# Plan: how much energy can rearranging the ions save?

Point charges of $+2$ sit on an fcc lattice in a uniform negative background. An Ewald calculation gives their electrostatic energy by splitting it into two sums, one over distances and one over reciprocal-lattice vectors. The parameter $\eta$ moves work from one sum to the other, and $n$ counts the shells kept in each.

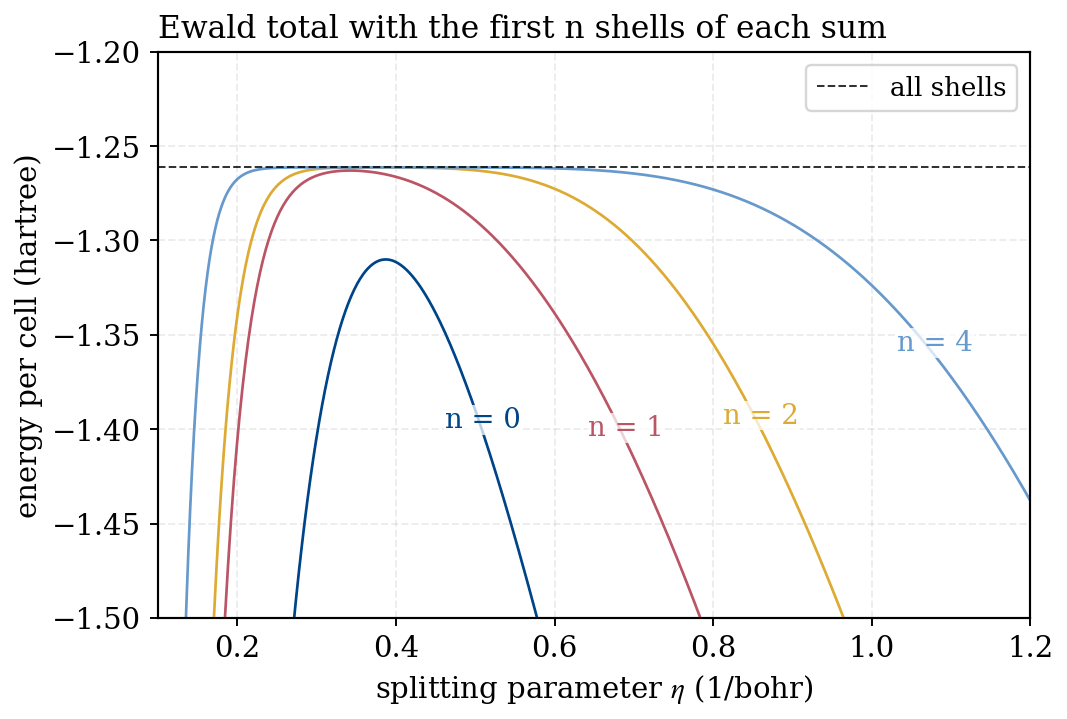

**What the figure shows.** Every curve stays below the dashed line, and each added pair of shells lifts it. The reason is that all shell terms are positive: the distance sum contains only repulsion between like charges, and the reciprocal sum contains only squares.

Now find the top of the $n = 0$ curve. No shells enter there, only terms fixed by the ion charge, the volume per ion and $\eta$. The curve doesn't know where the ions are, so it would be the same for any arrangement at this density. Since shells can only add energy, its peak is a floor for all of them. The dashed line lies about one grid interval, 0.05 hartree, above that peak. No rearrangement can save more than this per ion, which is why the ions can't lower their energy without limit by moving around in a rigid background.

**Next calculation.** Keep the charge and the volume per ion, and change only the positions:

1. a bcc lattice;
2. a simple cubic lattice;
3. a cell of several ions at random positions, with the energy divided by their number.

**Accuracy.** Choose two values of $\eta$ on the flat part of the $n = 4$ curve, and add shells until both totals agree to $10^{-6}$ hartree. Flatness by eye isn't enough: known lattice constants put bcc below fcc by only about $10^{-4}$ hartree per ion.

**How to judge the results.** An energy below the $n = 0$ peak means a mistake in the program. For the others, the height above the peak shows how much of the floor's promise each arrangement fails to reach.

Timing: the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
